Minimum counting time for the alpha emissivity of a copper plating film

Question. A copper plating film lies on the large-area tray of an alpha counter. I count once with the film and once without it, and I want the emissivity with a chosen standard error. How short can the two runs be in total, and how should I divide the time between them?

1. Premises and notation

E is the emissivity: the mean number of alphas leaving the film surface per unit area and unit time.
A is the film area on the tray.
ε is the probability that an emitted alpha is counted. I take A and ε as known without error.
B > 0 is the mean background count rate. I take it to be the same in both runs.
G is the mean gross count rate, with the film in place.
t₁ is the live time of the sample run, t₂ that of the background run. Both are positive, and T = t₁ + t₂. Time spent loading the tray is not part of T.

I assume that the alphas leave the film as a Poisson process of constant rate EA, that each is counted independently with probability ε, and that background counts form a separate, independent Poisson process of constant rate B. Independent selection turns the emission process into a Poisson process of rate εAE. Adding the independent background gives another Poisson process, so

G = B + εAE.

The sample count N₁ is therefore Poisson with mean Gt₁, and the background count N₂ is Poisson with mean Bt₂. The two runs do not overlap, so N₁ and N₂ are independent.

2. Variance of the net rate

For a Poisson count N of mean μ, the probability of k counts is μᵏ e^(−μ)/k!. I need its variance. In the mean of N(N − 1), the terms k = 0 and k = 1 vanish, and k(k − 1)/k! = 1/(k − 2)! for the others:

⟨N(N − 1)⟩ = μ² Σ μ^(k−2) e^(−μ)/(k − 2)! = μ², with the sum over k ≥ 2.

The sum is 1 because it runs over all probabilities of the same distribution. Hence

Var N = ⟨N(N − 1)⟩ + ⟨N⟩ − ⟨N⟩² = μ² + μ − μ² = μ.

My estimate of the net rate is

n = N₁/t₁ − N₂/t₂.

Its mean is G − B = εAE, so n/(εA) is an unbiased estimate of E. Variances of independent terms add, even when the terms are subtracted, and a factor 1/t enters the variance as 1/t²:

Var n = Gt₁/t₁² + Bt₂/t₂² = G/t₁ + B/t₂.

I write d for the desired standard error of the net rate. The requirement is

G/t₁ + B/t₂ ≤ d².   (1)

If u is the desired standard error of the emissivity, then d = εAu, because E is estimated by n/(εA).

3. The lower bound on the total time

I multiply the total time by the variance and expand:

(t₁ + t₂)(G/t₁ + B/t₂) = G + B + Gt₂/t₁ + Bt₁/t₂.

The product of the last two terms is GB, whatever the times are. Their sum can therefore be written as a square plus a constant:

Gt₂/t₁ + Bt₁/t₂ = [√(Gt₂/t₁) − √(Bt₁/t₂)]² + 2√(GB).

Since G + B + 2√(GB) = (√G + √B)², I get

T · Var n = (√G + √B)² + [√(Gt₂/t₁) − √(Bt₁/t₂)]².   (2)

The square is not negative, so T · Var n ≥ (√G + √B)². With Var n ≤ d² from (1),

T ≥ (√G + √B)²/Var n ≥ (√G + √B)²/d².   (3)

4. The bound is reached

Equality in (3) needs two things: the square in (2) must vanish, and Var n must equal d². The first condition reads

Gt₂/t₁ = Bt₁/t₂, or (t₁/t₂)² = G/B.

Both times are positive, so the positive root applies:

t₁/t₂ = √(G/B).   (4)

The times are thus in the proportion √G to √B. I set t₁ = c√G and t₂ = c√B and put them into the variance:

G/t₁ + B/t₂ = (√G + √B)/c.

Setting this equal to d² gives c = (√G + √B)/d², and so

t₁ = √G (√G + √B)/d²,
t₂ = √B (√G + √B)/d².   (5)

Their sum is

T_min = (√G + √B)²/d² = (√G + √B)²/(εAu)².   (6)

This equals the bound (3), so it is the minimum. The two equality conditions fix c and the ratio, so the pair (5) is the sole minimiser.

A check on the meaning: lengthening a run by a small time δ lowers the variance by Gδ/t₁² in the sample run and by Bδ/t₂² in the background run, to first order in δ. With (5), both coefficients equal d⁴/(√G + √B)². At the optimum, a small extra time is worth the same in either run.

5. Two consequences for planning

Relative error. For E > 0, let the target be a fraction r of the emissivity, u = rE. Then d = r(G − B). Factoring G − B = (√G − √B)(√G + √B) cancels one factor in (6):

T_min = 1/[r²(√G − √B)²].   (7)

At fixed r, B, ε and A, a film with smaller E has G closer to B, and the required time grows without bound as E → 0.

Equal runs. With t₁ = t₂, the square in (2) becomes (√G − √B)². At the same standard error d, the total time is then

T_eq = 2(G + B)/d²,

and its fractional excess over the minimum is

T_eq/T_min − 1 = [(√G − √B)/(√G + √B)]².   (8)

For E > 0 this is positive and less than 1, so equal runs cost less than twice the minimum time.

6. Numerical illustration: a copper plating film on a large tray

I take a model film that covers a tray area A = 1800 cm². The planning values are assumed: an emissivity E = 0.002 alphas per cm² per hour, a counting probability ε = 0.8, and a background B = 1.5 counts per hour. The target is a standard error u = 0.0002 alphas per cm² per hour. One hour is 3600 s.

The expected net rate is
εAE = 2.88 counts per hour,
so the gross rate is
G = B + εAE = 4.38 counts per hour.

The target for the net rate is
d = εAu = 0.288 counts per hour.

Equation (6) gives the minimum total live time:
T_min = 132.7 hours.

Equation (4) gives the ratio t₁/t₂ = 1.71, and (5) gives the two runs:
with the copper film, t₁ = 83.7 hours;
without it, t₂ = 49.0 hours.

The expected counts are Gt₁ = 367 and Bt₂ = 73.5. Putting these times back into G/t₁ + B/t₂, taking the root and dividing by εA returns the target u.

Two equal runs with the same standard error would take 141.8 hours in total, which is 9.1 hours more. The excess is 6.85 per cent of the minimum, in agreement with (8).

How much live time does a division other than the best one cost? The curve gives the total time T needed for the target u against the share t₁/T of the sample run, with G = 4.38, B = 1.5 and d = 0.288 counts per hour held fixed. It is flat around its minimum at t₁/T = 0.631, so equal runs lie only slightly higher, but it climbs steeply when either run gets a small share.

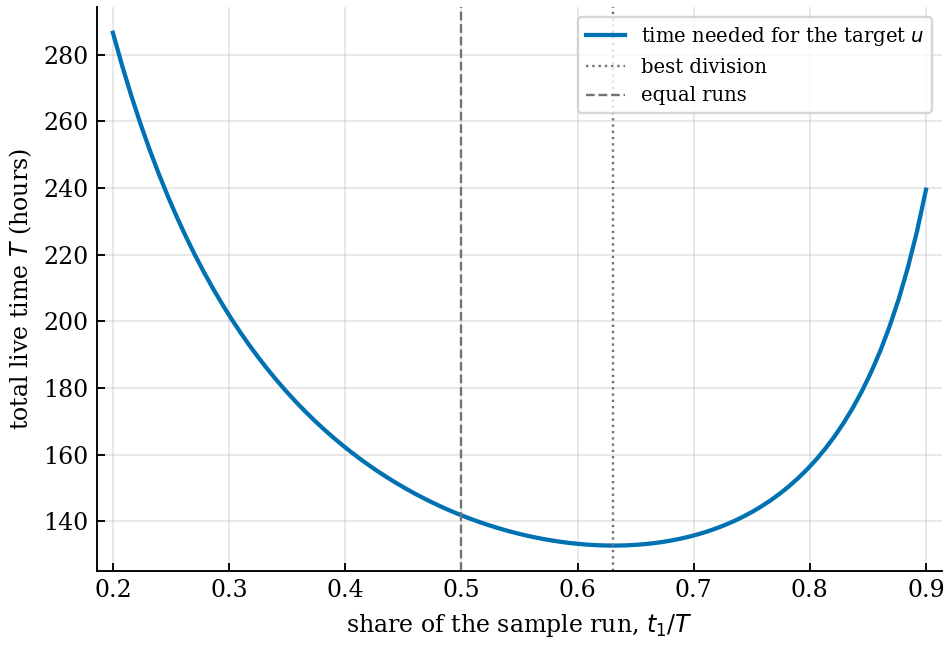

These times belong to the assumed rates of the model. For this film and tray, the plan is 83.7 hours of sample counting and 49.0 hours of background counting.